# How fast an inner integral converges

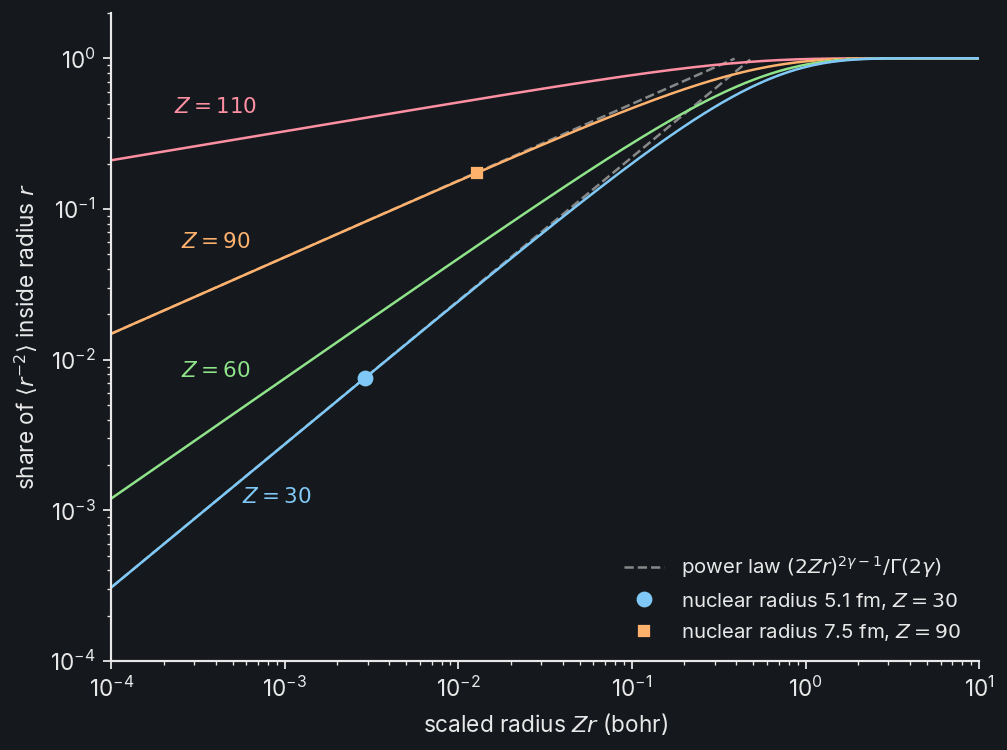

Hyperfine and magnetic shielding calculations contain the average $\langle r^{-2}\rangle$, which draws heavily on the region near the nucleus. The curves show how much of it has accumulated inside radius $r$ for the 1s state of a one-electron ion, from the Dirac equation with a point nucleus.

Near the origin the radial density behaves as $r^{2\gamma}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$ and $\alpha\approx1/137$. Weighting by $r^{-2}$ and integrating gives

$$\text{share}\propto r^{\,2\gamma-1}.$$

On logarithmic axes the exponent is a slope. Follow the orange line from $Zr=10^{-4}$ to $10^{-2}$: over these two decades in radius it climbs one decade in share, so the slope is about $1/2$. The formula gives $2(0.754)-1=0.51$. The blue line is almost twice as steep, close to the nonrelativistic slope of 1. The law serves as long as a solid curve stays on its dashed line.

The slope sets the price of accuracy. To make the omitted inner share ten times smaller, the starting radius of a numerical integration must shrink by $1/(2\gamma-1)$ decades: about one for $Z=30$, about two for $Z=90$.

**Use it for $Z=110$.** Where must a radial grid start if it may miss only 1% of $\langle r^{-2}\rangle$? Here $\gamma=0.596$, so the slope is $0.193$. Read the share $s$ where the pink curve meets the left edge. The start must lie a further

$$\frac{\log_{10}(s/0.01)}{0.193}$$

decades to the left of that edge.

You should land near $Zr=10^{-11}$, or $r\approx10^{-13}$ bohr. That is roughly $5\times10^{-9}$ fm, while a heavy nucleus has a radius of several femtometres. Such a grid would resolve a singularity that a real, extended nucleus does not have. Within the point model, it is better to start further out and add the missing piece analytically from the power law.